# Why the green bars shrink: the electrons get out of step, not lost

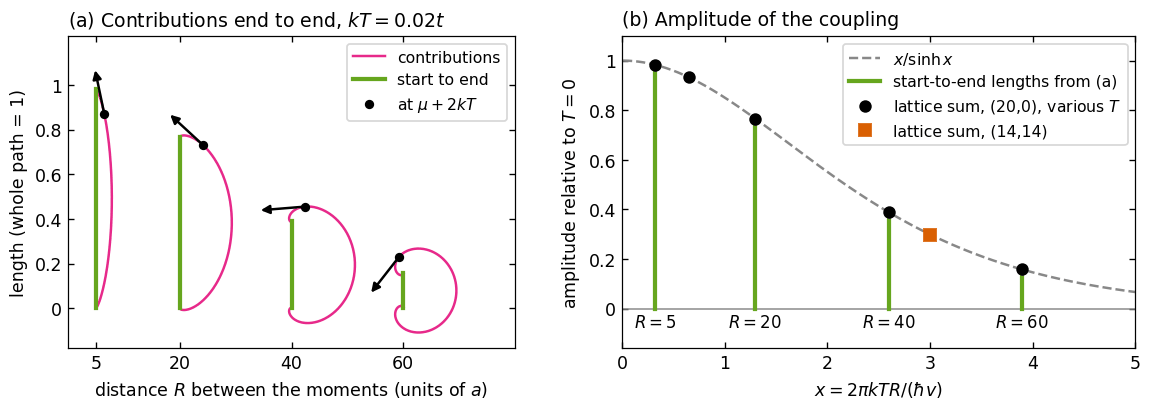

The shrinking green bars don't mean that electrons are scattered away between the two magnetic moments. This is a calculation for a clean metal: non-interacting electrons on a square lattice, with hopping energy $t$ and lattice constant $a$. In (a), every magenta path has the same total length, so nothing has been removed. Only its shape changes.

Follow the electron wave marked by the black dot, at energy $2kT$ above the chemical potential $\mu$. Its wave number exceeds that of a wave at $\mu$ by $2kT/(\hbar v)$, where $v$ is the Fermi velocity. The coupling involves propagation out and back, a distance $2R$, so the marked wave gets ahead by

$$\phi=\frac{4kTR}{\hbar v}.$$

That angle is the tilt of the black arrow from vertical; a contribution from exactly $\mu$ would point straight up. Go through the arrows from left to right. Up to a quarter turn, our electron still adds to the green bar. Beyond that, it subtracts. Find the distance at which it has just changed sides.

Panel (b) lets you check this. Since $x=\pi\phi/2$, a quarter turn corresponds to $x=\pi^2/4\approx2.5$. The bar for the distance you picked should stand just to the right of that.

The bar heights also test your scattering idea. They are relative to $T=0$, so the ordinary decay with distance is already divided out. If a constant fraction were lost per unit length, the 0.77 left at $R=20$ would become $0.77^2\approx0.59$ at $R=40$ and $0.77^3\approx0.46$ at $R=60$. Compare those with the bars.

There is a practical consequence: $x$ contains only the product $TR$. Halve the temperature at $R=40$, and the path opens into the one now drawn at $R=20$. The bar roughly doubles, without a single electron being added.

One caution: this is the amplitude of an oscillating coupling. The coupling at a particular site also depends on where it falls in the oscillation.